# The density functional of the asymmetric Hubbard dimer at weak and strong interaction

## Premises and conventions

Two electrons occupy two sites, each of which carries one orbital, and the two orbitals are orthonormal. The Hamiltonian is

$$\hat H=\hat T+\hat W+v_1\hat n_1+v_2\hat n_2, \tag{1}$$

$$\hat T=-t\sum_\sigma\left(\hat c^\dagger_{1\sigma}\hat c_{2\sigma}+\hat c^\dagger_{2\sigma}\hat c_{1\sigma}\right),\qquad \hat W=U\sum_{i=1}^{2}\hat n_{i\uparrow}\hat n_{i\downarrow}.$$

Here $\hat c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$, $\hat n_{i\sigma}=\hat c^\dagger_{i\sigma}\hat c_{i\sigma}$ and $\hat n_i=\hat n_{i\uparrow}+\hat n_{i\downarrow}$. The hopping energy $t$ and the repulsion $U$ are positive, and the system is in its ground state. The zero of energy is fixed by $v_1+v_2=0$, and $\Delta v=v_2-v_1$.

Since the occupations $n_i=\langle\hat n_i\rangle$ add up to 2, one number specifies the density. The notation is

$$\rho=\frac{n_1-n_2}{2},\qquad r=|\rho|\le1,\qquad q=\sqrt{1-r^2},\qquad p=\sqrt{2r(1-r)},\qquad u=\frac{U}{4t}.$$

The energy in the site potentials is $v_1n_1+v_2n_2=-\Delta v\,\rho$, so a positive $\Delta v$ favours site 1.

The density functional is defined by Levy's constrained search over normalised two-electron states of given $\rho$. By the variational principle it yields the ground-state energy $E$:

$$F(\rho)=\min_{\Psi\to\rho}\langle\Psi|\hat T+\hat W|\Psi\rangle,\qquad E=\min_\rho\left[F(\rho)-\Delta v\,\rho\right]. \tag{2}$$

The Kohn–Sham kinetic energy $T_s$ is $F$ at $U=0$. The Hartree-plus-exchange energy $E_{Hx}$ is the expectation value of $\hat W$ in the state that gives $T_s$. The remainder defines the correlation energy, $E_c=F-T_s-E_{Hx}$, and $E_{Hxc}=E_{Hx}+E_c$. The Kohn–Sham potential difference $\Delta v_s$ is the one that produces the same $\rho$ at $U=0$, and $\Delta v_{Hxc}=\Delta v_s-\Delta v$.

## Statement

**I. The functional.** For all positive $t$ and $U$,

$$F=\min_{r\le s\le1}f(s,r),\qquad f=-2t\sqrt{1-r^2-(1-s)^2}+\frac U2\left(s+\frac{r^2}{s}\right), \tag{3}$$

where $r^2/s$ is read as zero at $r=0$. The kinetic and Hartree-plus-exchange parts are

$$T_s=-2t\sqrt{1-r^2},\qquad E_{Hx}=\frac U2\left(1+r^2\right). \tag{4}$$

**II. Weak interaction.** For $U/t\to0$ at fixed $r<1$,

$$E_c=-\frac{U^2}{16t}\left(1-r^2\right)^{5/2}+\frac{U^3}{32t^2}\,r^2\left(1-r^2\right)^3+O\!\left(\frac{U^4}{t^3}\right). \tag{5}$$

**III. Strong interaction.** For all $t$, $U$ and $r$,

$$0\le E_{Hxc}-Ur\le2t\,(q-p)\le2t. \tag{6}$$

Hence, for $t/U\to0$ and uniformly in $r$,

$$\frac{E_c}{U}\to-\frac12(1-r)^2,\qquad \frac{E_{Hxc}}{U}\to r=\frac{|n_1-n_2|}{2}. \tag{7}$$

At fixed $0<r<1$ the expansion continues as

$$E_c=-\frac U2(1-r)^2+2t\,(q-p)-\frac{t^2}{U}(1-r)+O\!\left(\frac{t^3}{U^2}\right). \tag{8}$$

**IV. Potential step and pinning.** The limit (7) has a cusp at $n_1=n_2$. For $t/U\to0$ at fixed $0<r<1$,

$$\frac{\Delta v_{Hxc}}{U}\to-\operatorname{sgn}\rho, \tag{9}$$

which is a step of height $2U$ across $\rho=0$. At fixed $\Delta v/U$ the ground-state density obeys

$$r\to0\quad\text{for }|\Delta v|<U,\qquad r\to1\quad\text{for }|\Delta v|>U. \tag{10}$$

At any $t>0$ the functional is smooth at $\rho=0$. For $t\ll U$ the cusp is rounded over a range of $\rho$ of order $t^2/U^2$, and the transfer of charge at $|\Delta v|=U$ is spread over a range of $\Delta v$ of order $t$.

## Proof

### 1. Reduction to three non-negative amplitudes

The six two-electron states are three triplet states and the three singlets

$$|11\rangle=\hat c^\dagger_{1\uparrow}\hat c^\dagger_{1\downarrow}|0\rangle,\qquad |22\rangle=\hat c^\dagger_{2\uparrow}\hat c^\dagger_{2\downarrow}|0\rangle,\qquad |S\rangle=\frac{\hat c^\dagger_{1\uparrow}\hat c^\dagger_{2\downarrow}+\hat c^\dagger_{2\uparrow}\hat c^\dagger_{1\downarrow}}{\sqrt2}|0\rangle .$$

Moving either electron of a doubly occupied site gives one of the two terms of $|S\rangle$, so $\hat T|11\rangle=\hat T|22\rangle=-\sqrt2\,t\,|S\rangle$. A triplet state has one electron on each site and contributes neither to $\rho$ nor to $\langle\hat W\rangle$. It is annihilated by $\hat T$, because $\hat T$ conserves the total spin while a hop would produce a doubly occupied site, which is a singlet.

For a state $a_1|11\rangle+b|S\rangle+a_2|22\rangle$ plus any triplet part, therefore,

$$\rho=|a_1|^2-|a_2|^2,\qquad \langle\hat W\rangle=U\left(|a_1|^2+|a_2|^2\right),\qquad \langle\hat T\rangle=-2\sqrt2\,t\operatorname{Re}\left[b^*(a_1+a_2)\right].$$

Replace $a_1$ and $a_2$ by their moduli, remove the triplet part, and replace $b$ by $(1-|a_1|^2-|a_2|^2)^{1/2}$, which is at least $|b|$. This preserves the norm, $\rho$ and $\langle\hat W\rangle$, and it does not raise $\langle\hat T\rangle$. The search in (2) can thus be confined to singlets with $a_1,a_2,b\ge0$.

### 2. Reduction to one variable

Normalisation and the given density leave one free parameter, chosen as

$$s=(a_1+a_2)^2 .$$

From $\rho=(a_1-a_2)(a_1+a_2)$ it follows that $(a_1-a_2)^2=r^2/s$. Adding this to the definition of $s$ gives

$$a_1^2+a_2^2=\frac12\left(s+\frac{r^2}{s}\right),$$

which is $\langle\hat W\rangle/U$. The kinetic energy is $-2th$, with $h=\sqrt2\,b\,(a_1+a_2)$ and

$$h^2=2s\left(1-a_1^2-a_2^2\right)=2s-s^2-r^2=q^2-(1-s)^2. \tag{11}$$

The sum of the two energies is the function $f$ of (3).

Non-negative amplitudes satisfy $a_1+a_2\ge|a_1-a_2|$, which means $s\ge r$. The condition $b^2\ge0$ means $h^2\ge0$. Since $h^2$ is concave in $s$, equals $p^2\ge0$ at $s=r$ and vanishes at $s=1+q$, the allowed interval is $r\le s\le1+q$. For $r=1$ it shrinks to the point $s=1$, where $F=U$.

For $r<1$ the derivatives are

$$\frac{\partial f}{\partial s}=-\frac{2t(1-s)}{h}+\frac U2\left(1-\frac{r^2}{s^2}\right),\qquad \frac{\partial^2f}{\partial s^2}=\frac{2tq^2}{h^3}+\frac{Ur^2}{s^3}>0 .$$

The first derivative is negative as $s\to r$ and equals $Uq^2/2>0$ at $s=1$. Consequently $f$ has a single minimum, it lies in $r<s<1$, and it is the root of

$$\frac{1-s}{h}=u\left(1-\frac{r^2}{s^2}\right). \tag{12}$$

This proves (3). Because the second derivative is positive, the implicit function theorem makes the root, and with it $F$, a smooth function of $\rho$ on $-1<\rho<1$, including $\rho=0$.

### 3. The Kohn–Sham quantities

At $U=0$ the minimum of $f$ is the maximum of $h$, which by (11) lies at $s=1$ and has the value $q$. Hence $T_s=-2tq$. The conditions $a_1+a_2=1$ and $a_1-a_2=\rho$ give $a_i=n_i/2$ and $b=\sqrt{n_1n_2/2}$. These are the amplitudes of the determinant in which both electrons occupy the orbital with site coefficients $\sqrt{n_1/2}$ and $\sqrt{n_2/2}$. Its interaction energy is the second term of $f$ at $s=1$, namely $\tfrac U2(1+r^2)$. This proves (4).

The minimum over $\rho$ in (2) requires $\Delta v=dF/d\rho$. As $f$ is stationary in $s$, the dependence of $s$ on $\rho$ drops out of this derivative:

$$\Delta v=\frac{2t\rho}{h}+\frac{U\rho}{s}. \tag{13}$$

Setting $U=0$ gives the Kohn–Sham potential, and subtraction gives its interaction part:

$$\Delta v_s=\frac{2t\rho}{q},\qquad \Delta v_{Hxc}=\frac{2t\rho}{q}-\Delta v=-\frac{dE_{Hxc}}{d\rho}. \tag{14}$$

### 4. Solution in parametric form

Introduce the ratios $k=\rho/s$ and $\gamma=h/s$, for which $|k|<1$ and $\gamma>0$. Dividing (11) by $s^2$ gives $2/s=1+k^2+\gamma^2$. The left side of (12) is then $(1/s-1)/\gamma=(\gamma^2+k^2-1)/2\gamma$, so that (12) becomes the quadratic equation

$$\gamma^2-2u(1-k^2)\,\gamma-(1-k^2)=0 .$$

The product of its roots is negative, so one root is positive. Inserting that root in (3) and (13) gives

$$\gamma=u(1-k^2)+\sqrt{u^2(1-k^2)^2+1-k^2},\qquad \rho=\frac{2k}{1+k^2+\gamma^2}, \tag{15}$$

$$F=\frac{U(1+k^2)-4t\gamma}{1+k^2+\gamma^2},\qquad \Delta v=k\left(U+\frac{2t}{\gamma}\right). \tag{16}$$

Each $\rho$ has one minimising $s$ and hence one $k$, and each $k$ in $(-1,1)$ gives a solution of (12). The continuous map from $k$ to $\rho$ is therefore one-to-one, and it increases from $-1$ to $1$. Since $\gamma$ falls to zero as $|k|$ rises to 1, $\Delta v$ increases with $k$ from $-\infty$ to $+\infty$. Thus $dF/d\rho$ increases with $\rho$, the functional is strictly convex, and each $\Delta v$ has one ground-state density, with the sign of $\Delta v$.

At $k=0$ the root is $\gamma_0=u+\sqrt{1+u^2}$. It satisfies $U+2t/\gamma_0=2t\gamma_0$ and $1+\gamma_0^2=2\gamma_0\sqrt{1+u^2}$. The value of $F$ and its curvature, which is the limit of $\Delta v/\rho$ for $k\to0$, follow as

$$F(0)=2t\left(u-\sqrt{1+u^2}\right),\qquad F''(0)=2t\sqrt{1+u^2}\left(u+\sqrt{1+u^2}\right)^2. \tag{17}$$

### 5. Weak interaction

Put $x=1-s$ and subtract (4) from (3):

$$\frac{E_c}{2t}=\min_x\left[q-\sqrt{q^2-x^2}-ux+\frac{ur^2x}{1-x}\right].$$

At $u=0$ the minimum lies at $x=0$, where the second derivative of the bracket is $1/q\ne0$. For fixed $r<1$ the minimising $x$ is therefore a power series in $u$ without constant term. With $1-r^2=q^2$ the bracket expands as

$$\frac{x^2}{2q}-uq^2x+ur^2x^2+O(x^4,ux^3).$$

The first two terms fix the leading order, so $x=uq^3+\xi u^2+\dots$ with some coefficient $\xi$. On substitution, $\xi$ contributes $+q^2\xi u^3$ to the first term and $-q^2\xi u^3$ to the second, and it cancels. What remains is

$$\frac{E_c}{2t}=-\frac12u^2q^5+u^3r^2q^6+O(u^4).$$

Inserting $u=U/4t$ proves (5).

### 6. Strong interaction

Completing the square in the interaction energy turns (3) into

$$f=Ur+\frac{U(s-r)^2}{2s}-2th. \tag{18}$$

The middle term is non-negative and $h\le q$, so $F\ge Ur-2tq$. The trial value $s=r$, at which the middle term vanishes and $h=p$, gives $F\le Ur-2tp$. Subtracting $T_s=-2tq$ from both inequalities proves (6). Division by $U$, together with

$$Ur-\frac U2\left(1+r^2\right)=-\frac U2(1-r)^2,$$

proves (7). The equality $s=r$ means $a_1a_2=0$: the less occupied site is never doubly occupied in that state, and the other site is doubly occupied with probability $r$, the least that the density permits.

For the next terms let $\eta=t/U$ and write (12) as

$$1-\frac{r^2}{s^2}=\frac{4\eta(1-s)}{h}.$$

For fixed $0<r<1$ and $\eta=0$ the root is $s=r$. There the left side has the slope $2/r\ne0$ and $h=p\ne0$, so the root is a power series in $\eta$:

$$s=r+\frac r2\,\frac{4\eta(1-r)}{p}+O(\eta^2)=r+\eta p+O(\eta^2). \tag{19}$$

The middle term of (18) becomes $U\eta^2p^2/2r=t^2(1-r)/U$. Since $\partial h/\partial s=(1-r)/p$ at $s=r$, the last term becomes $-2tp-2t^2(1-r)/U$. Their sum gives

$$F=Ur-2tp-\frac{t^2}{U}(1-r)+O\!\left(\frac{t^3}{U^2}\right),$$

and subtracting (4) proves (8).

### 7. The step and the pinning

Take $0<\rho<1$ fixed. By (19), $Ur/s=U-tp/r+O(t^2/U)$. Equation (13), with $p^2=2r(1-r)$, then gives

$$\Delta v=U+\frac{2t(2r-1)}{p}+O\!\left(\frac{t^2}{U}\right). \tag{20}$$

The Kohn–Sham potential $2t\rho/q$ is of order $t$, so (14) yields $\Delta v_{Hxc}=-U+O(t)$. Because $E_{Hxc}$ is even in $\rho$, this potential is odd, and (9) follows.

In the ground state $\Delta v\,\rho=|\Delta v|\,r$, and the lower bound on $F$ gives $E\ge(U-|\Delta v|)\,r-2t$. Two trial states bound $E$ from above: $|S\rangle$ gives $E\le0$, and the state with both electrons on the lower site gives $E\le U-|\Delta v|$. Combining the lower bound with each of them in turn,

$$r\le\frac{2t}{U-|\Delta v|}\quad\text{for }|\Delta v|<U,\qquad 1-r\le\frac{2t}{|\Delta v|-U}\quad\text{for }|\Delta v|>U .$$

Both right sides vanish for $t/U\to0$ at fixed $\Delta v/U$, which proves (10).

### 8. Rounding at finite hopping

Let $u\to\infty$ at fixed $k$. Equations (15) and (16) give $\gamma=2u(1-k^2)$, $\Delta v=kU$ and $\rho=2k/\gamma^2$, each with a relative correction of order $u^{-2}$. Eliminating $k$ gives, at fixed $|\Delta v|/U<1$,

$$\rho=\frac{8t^2U\,\Delta v}{\left(U^2-\Delta v^2\right)^2}\left[1+O\!\left(\frac{t^2}{U^2}\right)\right]. \tag{21}$$

The slope $dF/d\rho=\Delta v$ thus sweeps any fixed inner part of the interval $(-U,U)$ while $\rho$ changes by an amount of order $t^2/U^2$. This is the width of the rounded cusp. In this range $\Delta v_s$ is of order $t^3/U^2$, so $\Delta v_{Hxc}$ tends to $-\Delta v$. The step pins the density by supplying whichever value between $-U$ and $U$ cancels the applied potential.

Near the threshold put $\delta=\Delta v-U$ and $m=2r-1$, so that $p^2=(1-m^2)/2$. The leading part of (20) reads $\delta=2\sqrt2\,t\,m/\sqrt{1-m^2}$, which increases monotonically with $m$. Its inversion at fixed $\delta/t$ gives

$$\rho=\frac12\left(1+\frac{\delta}{\sqrt{\delta^2+8t^2}}\right)+O\!\left(\frac tU\right). \tag{22}$$

The charge is transferred over a range of $\Delta v$ of order $t$, which completes the proof of IV.

## Consequence of omitting correlation

Setting $E_c=0$ leaves the functional $T_s+E_{Hx}$, whose minimising density $\rho_x$ obeys

$$\Delta v=\frac{2t\rho_x}{\sqrt{1-\rho_x^2}}+U\rho_x. \tag{23}$$

For $t/U\to0$ and $|\Delta v|<U$ this gives $\rho_x=\Delta v/U$, a linear rise in place of the pinned density. The curvature at the origin is $2t+U$, whereas (17) grows as $U^3/8t^2$.

At $\rho=0$ the Kohn–Sham determinant puts half an electron of each spin on each site. These fractional spins cost $U/4$ per site in $E_{Hx}$, while $F(0)$ tends to zero as $t\to0$. The limit $E_c(0)\to-U/2$ in (7) is the static correlation energy that cancels this cost.

## Illustration: a stretched hydrogen-like molecule in an axial field

The model is a stretched H₂ molecule embedded in a semiconductor: two singly charged hydrogenic donors that share two electrons, with one orbital per donor. Its assumed parameters are a separation $d$ = 12 nm, a relative permittivity $\varepsilon_r$ = 12, an on-site repulsion $U_0$ = 30 meV and a hopping energy $t$ = 1 meV. They are taken to be independent of the field, and all results below belong to this model.

Electrons on different sites are taken to repel as point charges, with the energy $V=e^2/(4\pi\varepsilon_0\varepsilon_rd)$ = 10.0 meV, where $e$ is the elementary charge. For two electrons $\hat n_1\hat n_2=1-\sum_i\hat n_{i\uparrow}\hat n_{i\downarrow}$, so the term $V\hat n_1\hat n_2$ adds a constant and replaces $U_0$ by $U=U_0-V$. The attraction of the two cores is the same on both sites and adds another constant. The Hamiltonian is therefore (1), with $U$ = 20.0 meV and $u$ = 5.00.

Site 1 lies at $z=-d/2$ and site 2 at $z=d/2$. A uniform field $\mathcal E$ inside the medium, directed along $+z$, gives an electron the potential energy $e\mathcal Ez$. Hence $\Delta v=e\mathcal Ed$, the induced dipole moment is $ed\rho$, and the threshold $\Delta v=U$ corresponds to $\mathcal E=U/ed$ = 1.67 mV/nm.

At zero field, (17) gives $F(0)$ = −0.198 meV, against $T_s+E_{Hx}$ = 8.00 meV. The correlation energy is their difference, −8.20 meV. It lies 1.80 meV above the limit $-U/2$, within the bound $2t$ set by (6).

For each field in the table, the second of equations (16) is solved for $k$. Then $\rho$ follows from (15) and $\Delta v_{Hxc}$ from (14), while $\rho_x$ is the root of (23).

| $\mathcal E$ (mV/nm) | $\Delta v$ (meV) | $\rho$ | $\rho_x$ | $\Delta v_{Hxc}$ (meV) |
|---|---|---|---|---|
| 0.4 | 4.8 | 0.00516 | 0.218 | -4.79 |
| 0.8 | 9.6 | 0.0151 | 0.432 | -9.57 |
| 1.2 | 14.4 | 0.0511 | 0.637 | -14.30 |
| 1.6 | 19.2 | 0.355 | 0.818 | -18.44 |
| 2.0 | 24.0 | 0.907 | 0.935 | -19.70 |
| 2.4 | 28.8 | 0.976 | 0.977 | -19.87 |

In the first three rows $\Delta v_{Hxc}$ cancels more than nine tenths of the applied potential, and $\rho$ stays below one tenth. The last two rows lie above the threshold, and there $\Delta v_{Hxc}$ is within a tenth of $U$ of the step value $-U$. The limiting form (21) gives $\rho$ = 0.0162 at 0.8 mV/nm, and (22) gives $\rho$ = 0.908 at 2.0 mV/nm.

The pinning (10) and its rounding at finite hopping appear when $\rho$ is plotted against the field, with $U$ = 20.0 meV and $t$ = 1 meV held fixed. The exact density stays small until the field approaches the threshold of 1.67 mV/nm, and then rises steeply towards 1, closely following (22). Without correlation the density $\rho_x$ of (23) rises almost linearly from zero field and shows no pinning.

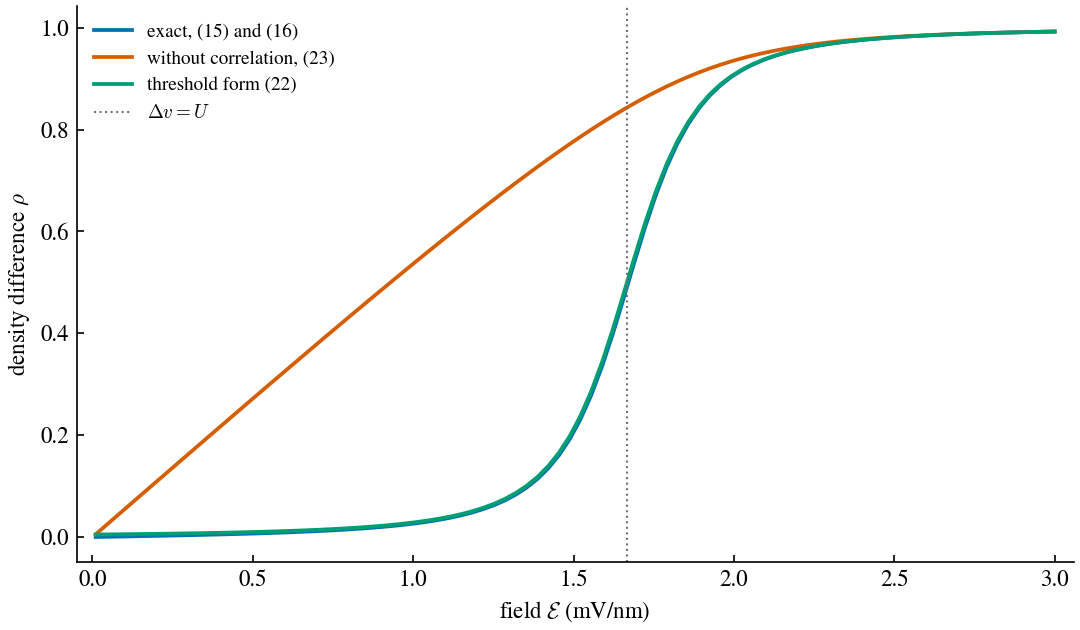

The polarisability at zero field is $ed\,(d\rho/d\mathcal E)=e^2d^2/F''(0)$. Equation (17) gives $F''(0)$ = 1.04 eV, whereas the curvature without correlation is $2t+U$ = 22.0 meV. Omitting $E_c$ therefore overestimates the polarisability of the model molecule by a factor of 47.3.